# How a strength can turn negative

Remove an electron from a chain of four hydrogen atoms, and only certain energies are possible. How strongly each one shows up depends on the orbital $v$ that the electron leaves. This strength is a product, $(v\cdot x)(v\cdot y)$: how far $v$ points along one arrow, times how far it points along another. In exact theory the arrows are parallel and the product is never negative. Here, for one energy, an approximate calculation (coupled cluster with single and double excitations, in a minimal basis) pulls them apart.

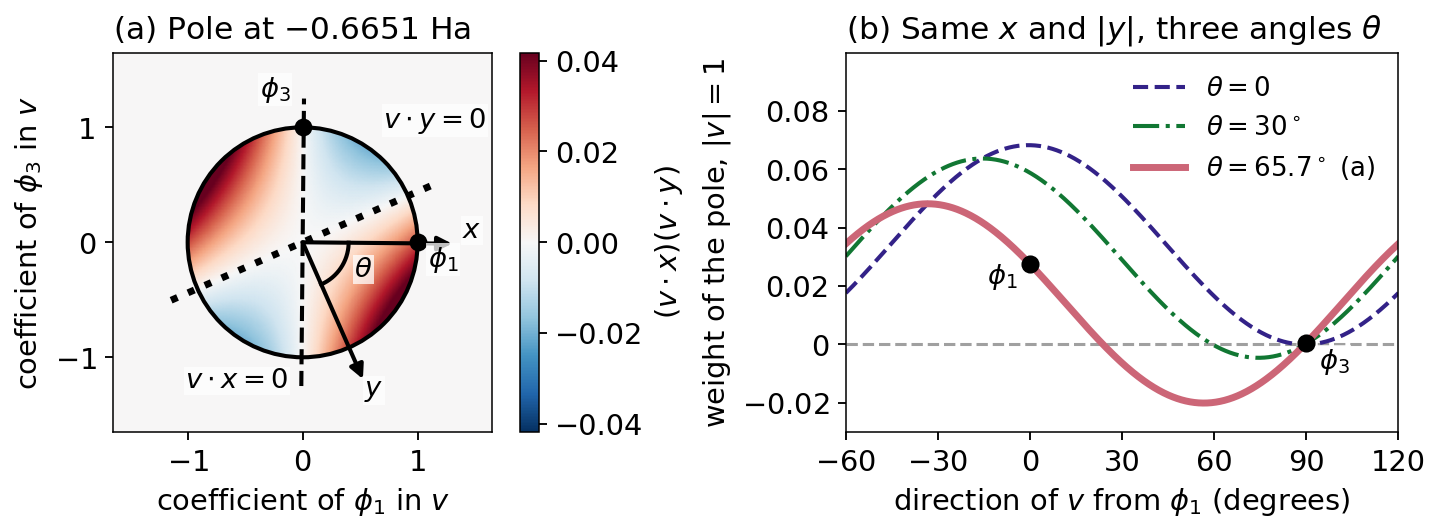

In (a), every direction is a mixture of two orbitals, $\phi_1$ and $\phi_3$. Each broken line is perpendicular to one arrow. In the blue wedges between them, $v$ points along one arrow but against the other, so the product is negative.

Panel (b) follows the circle's rim. The two thinner curves show the same arrows set to other angles by hand: at $\theta=0$ the curve only touches zero, and opening the angle pushes it below. Subtract the two directions where the thick curve crosses zero. You get about 66°, the angle between the arrows.

Neither black dot lies below zero. Testing $\phi_1$ and $\phi_3$ separately would miss the fault; their mixture reveals it.